CRITICAL THICKNESS OF A LINEARLY GRADED LAYER

1. Result and conventions

Layer grown on a thick substrate. Base at z = 0, free surface at z = h, z upward.

Misfit: f(z) = [a(z) − a_s]/a_s, with a(z) the relaxed lattice parameter of the layer at height z and a_s that of the substrate. Linear grading from zero:

f(z) = g z, g > 0.

Uniform layer of misfit f, for comparison:

h_c = (A/f) ln(α h_c/b).

Graded layer, misfit dislocation lying at the base:

h_c = √[2(A/g) ln(α h_c/b)].

This h_c is the thickness at which a line at z = 0 begins to lower the energy. Section 7 treats a line that may choose its height.

Symbols:
• b: length of the Burgers vector.
• b_e = b cos λ: its component in the interface plane, normal to the misfit line.
• β: angle between the Burgers vector and the misfit line.
• α: number that collects the core energy and the constant terms due to the free surface.

2. Common ingredients

Elasticity: linear and isotropic, with shear modulus μ and Poisson ratio ν equal in layer and substrate. A coherent layer has in-plane strain −f(z) to first order in f. The surface is free, so σ_zz = 0. The vertical strain that gives σ_zz = 0 is −2ν/(1−ν) times the in-plane strain. Hooke's law then gives

σ_xx = σ_yy = −M f(z), M = 2μ(1+ν)/(1−ν).

Line energy: a straight dislocation at depth h below the surface has energy per length

Γ(h) = Γ₀ ln(αh/b).

Screw part of Γ₀: μb² cos²β/(4π).
Edge part of Γ₀: μb² sin²β/[4π(1−ν)].
Sum:

Γ₀ = μb²(1 − ν cos²β)/[4π(1−ν)].

Define

A = Γ₀/(M b_e) = b(1 − ν cos²β)/[8π(1+ν) cos λ].

The shear modulus cancels. A is a length.

3. Route 1: force on a threading arm

Geometry. The misfit line lies along x at z = 0. At its end the dislocation turns upward and runs to the surface as a threading arm. If the arm moves by dx along x, the misfit line grows by dx.

Step 1. Peach–Koehler force on a line element dl:

dF = (σ·b) × dl.

With the stress of section 2,

σ·b = −M f (b_x, b_y, 0).

The x component of the cross product is

dF_x = (σ·b)_y dz − (σ·b)_z dy = −M f(z) b_y dz.

The second term vanishes because (σ·b)_z = 0. The result holds for any shape of the arm: its tilt and curvature drop out.

Step 2. Take the sign of b for which the arm is pushed so as to lengthen the misfit line. Then −b_y = b_e > 0 and

F = M b_e ∫₀^h f(z) dz.

Step 3. Insert the grading:

F = M b_e g ∫₀^h z dz = M b_e g h²/2.

Step 4. Move the arm rigidly by dx. The misfit stress does the work F dx. The new length of misfit line costs Γ(h) dx. The energy of the arm is unchanged, since its shape is unchanged. The net energy change is

dE = [Γ(h) − F] dx.

Lengthening becomes favourable when F reaches Γ(h):

M b_e g h_c²/2 = Γ₀ ln(αh_c/b).

Step 5. Divide by M b_e and use the definition of A:

g h_c²/2 = A ln(αh_c/b)
h_c = √[2(A/g) ln(αh_c/b)].

Check against the uniform layer: ∫₀^h f dz = f h in step 2 gives f h_c = A ln(αh_c/b). This is the uniform law with the same A.

4. Route 2: energy of a dislocation array

No arm and no force appear here. Two states of the whole layer are compared: coherent, and with a sparse array of misfit lines.

Step 1. Place two orthogonal sets of parallel lines at z = 0. Each set has ρ lines per unit length normal to the lines. Over a width L there are ρL lines, and each takes up a displacement b_e. The mean strain magnitude in both in-plane directions becomes

ε(z) = g z − ρ b_e.

All lines lie at the base, so the reduction ρ b_e is the same at every z.

Step 2. Strain energy density. The two equal in-plane stresses have magnitude Mε and do work on two equal strains; σ_zz does none:

½(Mε·ε + Mε·ε) = Mε².

Step 3. Energy per area. Two sets of lines contribute 2ρΓ(h):

W(ρ) = M ∫₀^h (g z − ρ b_e)² dz + 2ρ Γ(h).

Integrate:

W(ρ) = M [g²h³/3 − ρ b_e g h² + ρ² b_e² h] + 2ρ Γ(h).

Step 4. W is a parabola in ρ with a positive coefficient of ρ². On ρ ≥ 0 the coherent state ρ = 0 is the minimum as long as the slope there is not negative:

dW/dρ at ρ = 0: 2Γ(h) − M b_e g h².

Step 5. The slope changes sign at

M b_e g h_c²/2 = Γ₀ ln(αh_c/b).

Divide by M b_e:

h_c² = 2(A/g) ln(αh_c/b).

This is the result again. The slope equals 2[Γ(h) − F] with F from route 1: one factor Γ − F for each of the two sets.

5. What each route assumes

Both routes:
• Linear isotropic elasticity, equal constants in layer and substrate, strain to first order in f.
• A thick substrate that carries no misfit strain.
• A line energy Γ₀ ln(αh/b) with α independent of h.
• Misfit lines at z = 0, and a ramp that continues up to the free surface, without a cap.

Route 1 in addition:
• A threading arm is present.
• The arm moves without lattice friction and leaves no surface step that costs energy.
• The motion along x lies in the glide plane, which contains the misfit line.
• One line is considered, so no other dislocation acts on it.

Route 2 in addition:
• The state with lines can be reached; the path to it is not considered.
• Two orthogonal sets have equal density.
• Relief is counted through the mean strain, and interactions among lines enter at order ρ² with a positive total coefficient. The value of that coefficient does not enter the slope at ρ = 0, hence not h_c.

Route 1 needs a mechanism and no array. Route 2 needs an array and no mechanism.

6. Solving for h_c; a graded SiGe base

The unknown stands on both sides. Define

Φ(h) = g h²/2 − A ln(αh/b).

Φ > 0 means that a base line lowers the energy. The second derivative g + A/h² is positive, so Φ is convex. It grows without bound at large h. If Φ(b) < 0, that is

g b²/2 < A ln α,

there is one root with h > b, and Φ passes there from negative to positive. That root is h_c.

Iteration:

h_(n+1) = √[2(A/g) ln(αh_n/b)].

Start above h_c. There Φ > 0, so the right side is smaller than h_n. The right side also increases with h_n, so it stays above h_c. The sequence falls and is bounded by h_c; its limit solves the equation, so the limit is h_c.

Model of a bipolar base: the Ge content rises linearly from zero to 20 percent over w = 50 nm.

Assumed parameters:
• misfit proportional to Ge fraction x, f = m x, with m = 4 percent
• b = 0.4 nm
• ν = 0.3
• α = 4

Dislocation type: line along [1 −1 0], Burgers vector along [1 0 −1], glide plane (1 1 1). The in-plane normal to the line is [1 1 0]. Scalar products of the unit vectors give cos β = 1/2 and cos λ = 1/2.

All numbers below belong to this model.

Misfit at the top of the ramp: m x = 0.800 percent.
Gradient: g = 1.60 × 10⁵ m⁻¹.
Prefactor: A = 0.0226 nm.

The condition g b²/2 < A ln α is met. Iteration from h₀ = w:

h₁ = 41.95 nm
h₂ = 41.35 nm
h₃ = 41.30 nm

Root:

h_c = 41.29 nm.

Since h_c < w, the full ramp exceeds the threshold. During growth the threshold is crossed when the surface holds 16.5 percent Ge.

Comparison with a uniform layer at the misfit of the ramp top: its law gives h_c = 14.0 nm, less than the graded value. Comparison at equal mean misfit: the graded layer of thickness h_c has mean misfit g h_c/2, and

h_c = [A/(g h_c/2)] ln(αh_c/b).

So a uniform layer with the mean misfit of the critical graded layer has the same critical thickness.

The parabola of the graded layer starts flat and meets the line-energy curve only at h = 41.29 nm, whereas the straight line of the uniform layer meets it at 14.0 nm. Plotted against thickness are the misfit integrals g h²/2 and f h and the term A ln(αh/b), with g = 1.60 × 10⁵ m⁻¹, f = 0.800 percent, A = 0.0226 nm, α = 4 and b = 0.4 nm held fixed. Beyond each crossing the misfit integral is the larger term, and a base line lowers the energy.

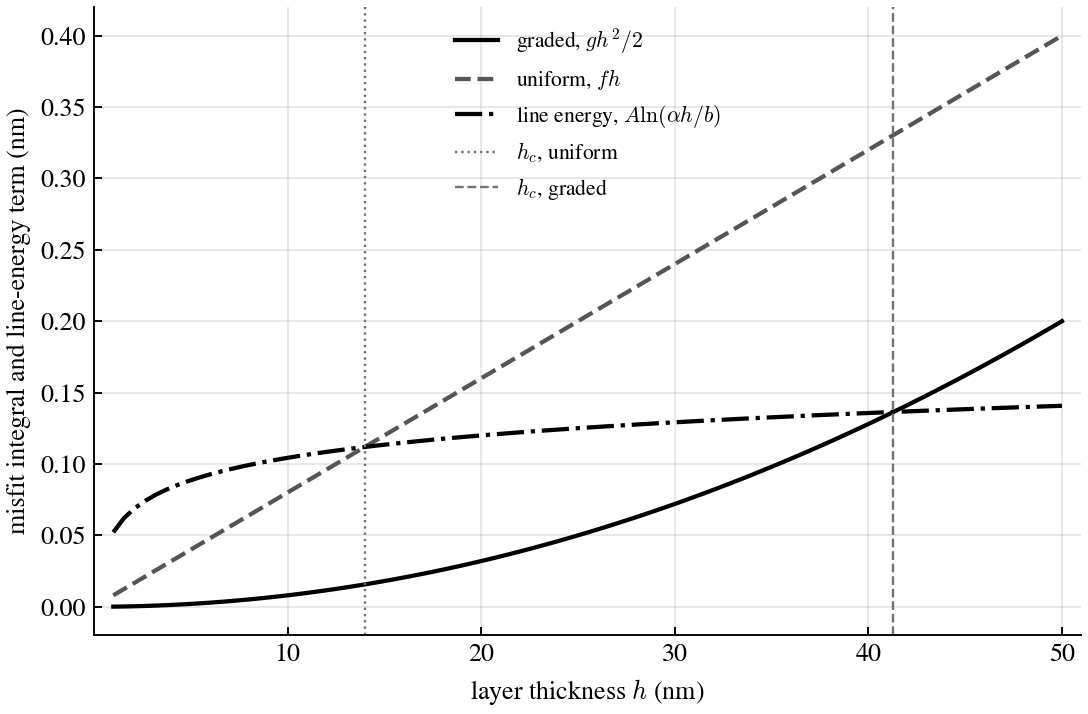

Design form. Set h_c = w and solve for the top content x_max at which a ramp of width w just reaches the threshold:

x_max = 2[A/(m w)] ln(αw/b).

Ramp width → x_max:
25 nm → 25.0 percent
50 nm → 14.1 percent
100 nm → 7.82 percent

7. A line free to choose its height

In a graded layer the misfit at the base is zero. A line at height z₀ > 0 loses the relief below z₀, but its depth d = h − z₀ is smaller, so its line energy is smaller too.

The arm now runs from z₀ to h. Balance:

g(h² − z₀²)/2 = A ln(αd/b).

Use h² − z₀² = d(h + z₀) with z₀ = h − d, and solve for h:

h(d) = d/2 + [A/(g d)] ln(αd/b).

This is the thickness at which a line at depth d becomes favourable. Its slope is

dh/dd = 1/2 − [A/(g d²)] [ln(αd/b) − 1].

At d = h_c the base condition gives [A/(g h_c²)] ln(αh_c/b) = 1/2, so the slope is A/(g h_c²) > 0. A slightly shallower line therefore becomes favourable at a slightly smaller thickness.

The second derivative is

[A/(g d³)] [2 ln(αd/b) − 3].

It is positive for ln(αd/b) > 3/2. In that range a zero of the slope is the minimum:

d² = 2(A/g) [ln(αd/b) − 1].

Insert this into h(d), using [A/(g d)] ln(αd/b) = d/2 + A/(g d):

h_free = d + A/(g d), z₀ = A/(g d).

For the model base:
d = 37.3 nm
z₀ = 3.79 nm
h_free = 41.12 nm

The threshold lies 0.172 nm below that of a base line. The formula of section 1 is thus the threshold for the base position; h_free is the lowest threshold over the positions considered here.

8. Problems

Problem 1. The misfit follows f = k z^p with p ≥ 0. Find the condition for a base line.

Answer. The integral of f from 0 to h is k h^(p+1)/(p+1). Hence

h_c^(p+1) = (p+1)(A/k) ln(αh_c/b).

p = 0 gives the uniform law, p = 1 the linear ramp.

Problem 2. How does h_c respond to a small change of the gradient?

Answer. Write Λ = ln(αh_c/b) and g = 2ΛA/h_c². At fixed A, α and b,

d ln g/d ln h_c = 1/Λ − 2
d ln h_c/d ln g = −Λ/(2Λ − 1).

For the model base this logarithmic slope is −0.545. The magnitude exceeds 1/2 because the logarithm itself depends on h_c.

Problem 3. Reverse the ramp: the misfit is f₀ at the base and falls linearly to zero at z = w. Use f₀ equal to the top misfit of section 6. When does a base line become favourable during growth?

Answer. For h ≤ w,

∫₀^h f₀(1 − z/w) dz = f₀ h[1 − h/(2w)].

The condition is

f₀ h_c[1 − h_c/(2w)] = A ln(αh_c/b).

The model gives h_c = 17.9 nm, less than for the rising ramp. At h = w both ramps have the same integral f₀w/2. For 0 < h < w the reversed ramp has the larger one, by f₀h(1 − h/w), so its base line reaches the threshold earlier.